**Student:** You claim that two weakly coupled resonators report a small stiffness change through their amplitude ratio, with a larger fractional change than their frequency shows. What is the system, and which ratio do you mean?

**Lecturer:** Two equal silicon tuning forks lie side by side. Each fork has two parallel tines, clamped at both ends, that move in opposite directions with equal amplitude. A thin beam joins the midpoints of the two inner tines. Let $x_1$ and $x_2$ be the midpoint displacements of these inner tines, both counted positive to the right. The ratio is $r=X_1/X_2$, where $X_1$ and $X_2$ are the signed amplitudes in one free mode. Fork 2 receives the stiffness change.

**Student:** A tine is a continuous beam. Why may I describe a whole fork by one number?

**Lecturer:** That is a premise, and I state it in full. Each tine has length $L$, bending stiffness $EI$ and mass per length $\mu$. It bends as a slender linear beam, and its deflection keeps the fixed shape

$$u(y,t)=\pm x(t)\,\varphi(y),\qquad \varphi(y)=\tfrac12\left[1-\cos\frac{2\pi y}{L}\right].$$

The two signs belong to the two tines of one fork. The shape satisfies $\varphi=\varphi'=0$ at both clamps and $\varphi(L/2)=1$, so $x$ is the midpoint displacement. Damping is left out.

**Student:** Then give me the mass and the stiffness from that shape, not from a table of springs.

**Lecturer:** The kinetic energy of the two tines is $2\cdot\frac12\mu\dot x^2\int_0^L\varphi^2\,dy$. The integral is $3L/8$, so the fork has the modal mass $m=\frac34\mu L$.

The bending energy is $2\cdot\frac12EI\,x^2\int_0^L\varphi''^2\,dy$. Here $\varphi''=(2\pi^2/L^2)\cos(2\pi y/L)$, and the mean of the squared cosine over the length is $1/2$. The integral is therefore $2\pi^4/L^3$, and comparison with $\frac12kx^2$ gives

$$k=\frac{4\pi^4EI}{L^3}.$$

**Student:** And where does the stiffness change come from? If I have to put it in by hand, this is no sensor.

**Lecturer:** Pull on fork 2 so that each of its tines carries a constant axial tension $P$. Treat the centre line as inextensible during the vibration. A piece $dy$ with slope $u'$ then draws the ends together by $\frac12u'^2dy$ to second order, and this motion does work against $P$. The added energy of the two tines is

$$2\cdot\tfrac12P\,x_2^2\int_0^L\varphi'^2\,dy .$$

With $\varphi'=(\pi/L)\sin(2\pi y/L)$ the integral is $\pi^2/(2L)$. Comparison with $\frac12\,dk\,x_2^2$ gives $dk=\pi^2P/L$. Dividing by $k$,

$$\frac{dk}{k}=\frac{P}{P_0},\qquad P_0=\frac{4\pi^2EI}{L^2}.$$

A tension has $P>0$ and stiffens fork 2. A compression has $P<0$ and softens it. The kinetic energy contains no $P$, so the two modal masses stay equal.

**Student:** What about the thin beam between the forks?

**Lecturer:** I take it as a massless linear spring of stiffness $k_c$, which stores $\frac12k_c(x_1-x_2)^2$. The system then has the energies

$$T=\tfrac12m(\dot x_1^2+\dot x_2^2),$$

$$V=\tfrac12kx_1^2+\tfrac12(k+dk)x_2^2+\tfrac12k_c(x_1-x_2)^2 .$$

I require $k>0$, $k+dk>0$ and $k_c>0$. Then $V$ is a sum of squares with positive coefficients and vanishes at $x_1=x_2=0$ alone, so both modes have $\omega^2>0$.

**Student:** Fine. Now the modes, and please don't announce an eigenvector out of nowhere.

**Lecturer:** Lagrange's equations give

$$m\ddot x_1=-kx_1-k_c(x_1-x_2),$$

$$m\ddot x_2=-(k+dk)x_2-k_c(x_2-x_1).$$

In a mode both displacements vary as $\cos(\omega t+\theta)$, with amplitudes $X_1$ and $X_2$. Write $\lambda=m\omega^2$. Each second derivative brings down $-\omega^2$, so

$$(k+k_c-\lambda)X_1=k_cX_2,$$

$$(k+dk+k_c-\lambda)X_2=k_cX_1 .$$

If one amplitude vanished, these equations with $k_c>0$ would make the other vanish too. In a mode both are therefore nonzero, and I may divide. The first equation divided by $X_1$ and the second divided by $X_2$ become

$$\lambda=k+k_c-\frac{k_c}{r},\qquad \lambda=k+dk+k_c-k_cr .$$

**Student:** Two expressions for one $\lambda$. So you equate them?

**Lecturer:** Yes, and the frequency drops out:

$$r-\frac1r=\frac{dk}{k_c}=2d,\qquad d=\frac{dk}{2k_c}.$$

Multiplication by $r$ gives $r^2-2dr-1=0$, with the roots $r=d\pm\sqrt{1+d^2}$.

**Student:** Which sign is the in-phase mode? You could pick the one that suits you.

**Lecturer:** The product of the roots is $-1$, so one root is positive and the other negative. In phase means that $X_1$ and $X_2$ have the same sign, hence $r>0$. Since $\sqrt{1+d^2}>|d|$, the positive root is

$$\boxed{\,r=\frac{X_1}{X_2}=d+\sqrt{1+d^2}\,}$$

From $\lambda=k+k_c-k_c/r$ you also see the order of the modes. A positive $r$ puts $\lambda$ below $k+k_c$, and a negative $r$ puts it above. The in-phase mode is the lower one.

**Student:** I object to the direction. I stiffen fork 2, and fork 1 moves more. Shouldn't the fork I touched be the one that responds?

**Lecturer:** Look at the force balance on fork 1. Its equation can be written

$$(\lambda-k)X_1=k_c(X_1-X_2).$$

For $dk>0$ we have $r>1$, so $\lambda=k+k_c(1-1/r)$ exceeds $k$. Fork 1 must then oscillate faster than its own stiffness $k$ allows. The coupling spring supplies the missing restoring force, and for this $X_1$ has to exceed $X_2$. For $dk<0$ each of these inequalities reverses, and fork 2 has the larger amplitude.

**Student:** Now the comparison with frequency. Fractional changes relative to what?

**Lecturer:** Relative to the balanced pair, $dk=0$. There $d=0$, $r=1$ and $\lambda=k$, so the in-phase frequency is $\omega_0=\sqrt{k/m}$. The coupling spring keeps its length in that mode, which is why $k_c$ is absent. Define

$$\kappa=\frac{k_c}{k},\qquad W=\frac{\omega}{\omega_0}.$$

The fractional change of the ratio is $r-1$, and that of the frequency is $W-1$. I call their quotient the gain,

$$g=\frac{r-1}{W-1}\qquad(dk\ne0).$$

**Student:** You will expand both to first order and divide. I would like to know what happens before the expansion.

**Lecturer:** Then we keep the full expressions. Dividing $\lambda=k+k_c(1-1/r)$ by $k$ gives

$$W^2-1=\kappa\,\frac{r-1}{r}.$$

The left side factors as $(W-1)(W+1)$. For $dk\neq0$ we have $r\neq1$, hence $W\neq1$, and division is allowed:

$$\boxed{\,g=\frac{r-1}{W-1}=\frac{r\,(1+W)}{\kappa}\,}$$

No small quantity has been dropped. As $dk\to0$, both $r$ and $W$ tend to 1, so

$$\lim_{dk\to0}g=\frac2\kappa=\frac{2k}{k_c}.$$

**Student:** So for $k_c<2k$ the frequency change is the smaller one, by the factor $2k/k_c$ in the limit. What about a finite change?

**Lecturer:** For $dk>0$, both $r$ and $W$ exceed 1, so $g>2k/k_c$. For $dk<0$, both lie below 1, so $g<2k/k_c$. The gain depends on the direction of the load.

**Student:** I still want the two first-order changes separately. Otherwise I cannot check the factor 2.

**Lecturer:** For the ratio, multiply and divide $\sqrt{1+d^2}-1$ by its conjugate:

$$r-1=d+\left(\sqrt{1+d^2}-1\right)=d+\frac{d^2}{1+\sqrt{1+d^2}} .$$

The first-order change is $d=dk/(2k_c)$. For the frequency, $1/r=\sqrt{1+d^2}-d$, because $(\sqrt{1+d^2}+d)(\sqrt{1+d^2}-d)=1$. Hence

$$W^2=1+\kappa\left(1+d-\sqrt{1+d^2}\right)=1+\kappa d+O(d^2).$$

The square root halves the first-order term, so $W-1=\kappa d/2+O(d^2)$. Since $\kappa d=dk/(2k)$, the two changes are

$$r-1\simeq\frac{dk}{2k_c},\qquad W-1\simeq\frac{dk}{4k}.$$

Their quotient is again $2k/k_c$.

**Student:** Here is my complaint. A single fork with stiffness $k+dk$ shifts by $dk/(2k)$, not $dk/(4k)$. You made the frequency look bad by attaching a second fork that does nothing.

**Lecturer:** The objection is correct as a matter of reference. In the balanced in-phase mode the two amplitudes are equal, so the added energy $\frac12\,dk\,X_2^2$ is shared by a moving mass $2m$. That halves the shift. For a lone fork,

$$\sqrt{1+\frac{dk}{k}}-1\simeq\frac{dk}{2k}.$$

Measured against this shift, the ratio has the first-order gain

$$\frac{dk/(2k_c)}{dk/(2k)}=\frac{k}{k_c}.$$

So $2k/k_c$ compares two readings of the same coupled pair, and $k/k_c$ compares the pair with a lone fork. A statement of the gain has to name its reference.

**Student:** What if I excite the out-of-phase mode instead?

**Lecturer:** Its ratio is the negative root, $d-\sqrt{1+d^2}=-1/r$, where $r$ still denotes the in-phase value. Its magnitude $1/r$ falls when $dk$ grows, with the first-order change $-d$. Inserting $-1/r$ for the ratio in $\lambda=k+k_c-k_c/(\text{ratio})$ gives

$$\lambda_{\rm out}=k+k_c(1+r).$$

At balance this is $k+2k_c$. A small $dk$ adds $k_cd$ to first order, so the fractional frequency change is

$$\frac{k_cd}{2(k+2k_c)}=\frac{dk}{4(k+2k_c)}.$$

The quotient of the two changes is

$$-\frac{2(k+2k_c)}{k_c}=-\left(\frac{2k}{k_c}+4\right).$$

The minus sign says that the magnitude $|X_1/X_2|$ falls while the frequency rises.

**Student:** Then I make $k_c$ as small as I like and get any gain I want. Something must be wrong with that.

**Lecturer:** The limit is right, but the range of $dk$ in which the ratio responds linearly shrinks with $k_c$. Define the relative departure from the straight line $r-1=d$ for $d>0$:

$$\eta=\frac{r-1-d}{d}=\frac{d}{1+\sqrt{1+d^2}} .$$

This lies between 0 and 1. To find the $d$ that belongs to a chosen $\eta$, write $\eta\sqrt{1+d^2}=d-\eta$ and square:

$$\eta^2+\eta^2d^2=d^2-2\eta d+\eta^2 .$$

The terms $\eta^2$ cancel. Division by $d$ leaves $d(1-\eta^2)=2\eta$, so

$$d=\frac{2\eta}{1-\eta^2},\qquad dk_\eta=2k_cd=\frac{4k_c\,\eta}{1-\eta^2}.$$

**Student:** But is that the full linear range, or one point on the curve?

**Lecturer:** The right side of $d=2\eta/(1-\eta^2)$ rises with $\eta$ between 0 and 1, so a smaller $d$ has a smaller departure. Every positive $dk$ up to $dk_\eta$ stays within the tolerance $\eta$. For negative $d$ the departure changes sign and keeps its magnitude, because $d/(1+\sqrt{1+d^2})$ is odd. The range is therefore $|dk|\le dk_\eta$, as long as $k+dk>0$.

Now multiply the relative range by the limiting gain:

$$\frac{dk_\eta}{k}\cdot\frac{2k}{k_c}=\frac{8\eta}{1-\eta^2}.$$

The coupling stiffness has dropped out. Halving $k_c$ doubles the gain and halves the linear range.

**Student:** Does the ratio at least protect me when the temperature changes both forks?

**Lecturer:** Within this model it does so under a definite condition. Suppose both fork stiffnesses gain the same amount $\varepsilon$ while $k_c$ stays fixed. The difference $dk$ is unchanged, hence $d$ and $r$ are unchanged. The frequency does change, because $m\omega^2=k+k_c(1-1/r)$ rises by $\varepsilon$.

**Student:** And if the drift multiplies all three stiffnesses by the same factor?

**Lecturer:** Then $dk$ and $k_c$ are multiplied alike, so $d=dk/(2k_c)$ keeps its value and so does $r$. The frequency is multiplied by the square root of the factor. If the drift changes the difference of the fork stiffnesses by itself, it enters $dk$ exactly as the load does, and the ratio cannot tell them apart.

**Student:** Let me see a full case in silicon, from the axial force to both readings.

**Lecturer:** Let the tines run along a $\langle100\rangle$ axis with free side faces. Bending then loads each fibre by a uniaxial stress $\sigma_1$. By the cubic symmetry both transverse strains are equal, say $e_2$. Hooke's law reads

$$\sigma_1=C_{11}e_1+2C_{12}e_2,\qquad 0=C_{12}e_1+(C_{11}+C_{12})e_2 .$$

The second equation gives $e_2=-C_{12}e_1/(C_{11}+C_{12})$. Inserted in the first, it gives

$$E=\frac{\sigma_1}{e_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) yield $E$ = 130 GPa.

**Student:** And the dimensions?

**Lecturer:** They are assumed: tine length $L$ = 400 μm, width in the direction of motion $w$ = 6 μm and thickness $b$ = 20 μm. The assumed tension is $P$ = 10⁻⁶ N in each tine of fork 2. The coupling is given as $k_c/k$ = 0.01. With $I=bw^3/12$ for a rectangular section, the formulas give these results for the model pair:

| Quantity | Formula | Value |
|---|---|---|
| Fork stiffness | $k=4\pi^4EI/L^3$ | 285 N/m |
| Reference force | $P_0=4\pi^2EI/L^2$ | 0.0115 N |
| Relative stiffness change | $dk/k=P/P_0$ | 8.66 × 10⁻⁵ |
| Scaled imbalance | $d=(dk/k)/(2\kappa)$ | 0.00433 |
| Change of the ratio | $r-1$ | 0.00434 |
| Change of the frequency | $W-1$ | 2.16 × 10⁻⁵ |
| Gain at this load | $r(1+W)/\kappa$ | 200.87 |
| Limiting gain | $2k/k_c$ | 200 |

**Student:** The gain at this load is above the limit. Is that rounding?

**Lecturer:** No. The load is a tension, so $r>1$ and $W>1$, and the formula $g=r(1+W)/\kappa$ places the gain above $2/\kappa$.

**Student:** Is this tension inside the linear range?

**Lecturer:** Take an assumed tolerance $\eta$ = 0.01. Since $dk/k=P/P_0$, the limiting tension per tine is

$$P_\eta=P_0\,\frac{4\kappa\eta}{1-\eta^2},$$

which gives 4.62 × 10⁻⁶ N. The applied tension is smaller, so the ratio follows $r-1=d$ within the chosen tolerance. The same force changes the amplitude ratio by the fraction 0.00434 and the in-phase frequency by the fraction 2.16 × 10⁻⁵.

The fractional change from balance is plotted against the tension $P$ for the amplitude ratio, the in-phase frequency and the frequency of a lone fork, with $k_c/k$ = 0.01 and the tine dimensions held fixed. The ratio changes most throughout the plotted range, and at large tension it keeps rising while the in-phase frequency levels off. The vertical line marks $P_\eta$ for $\eta$ = 0.01, up to which the ratio follows $r-1=d$ within the tolerance.

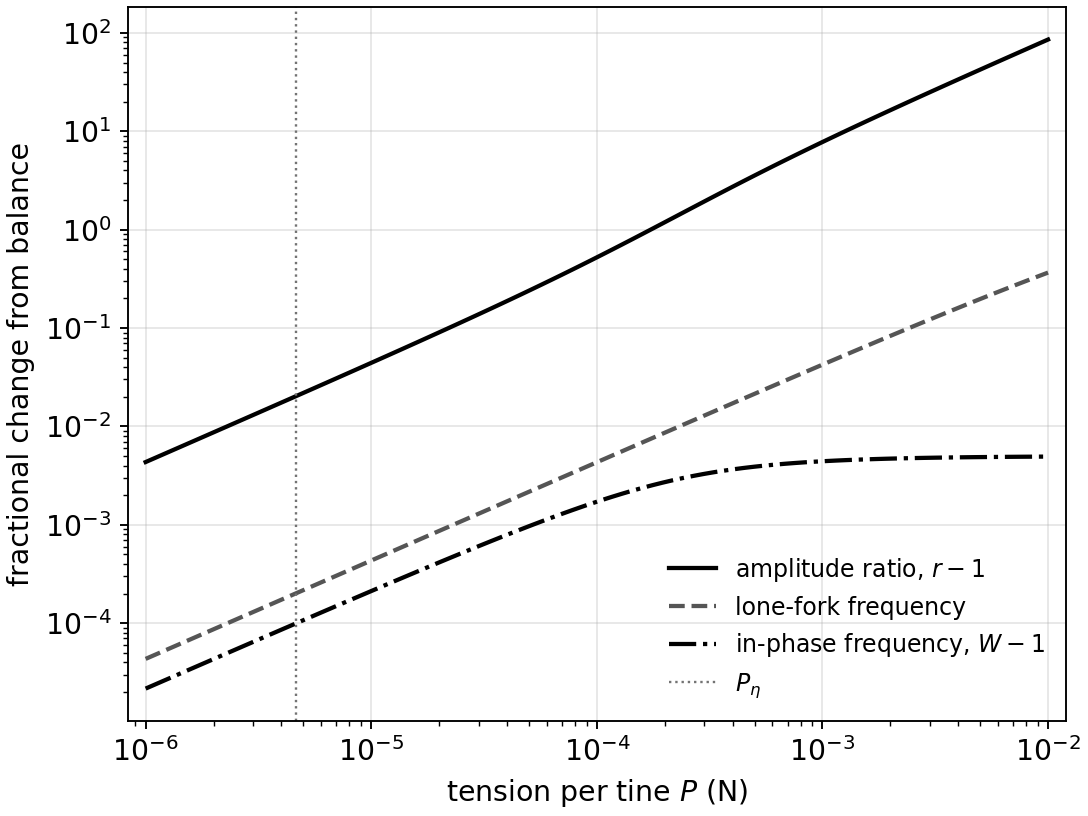

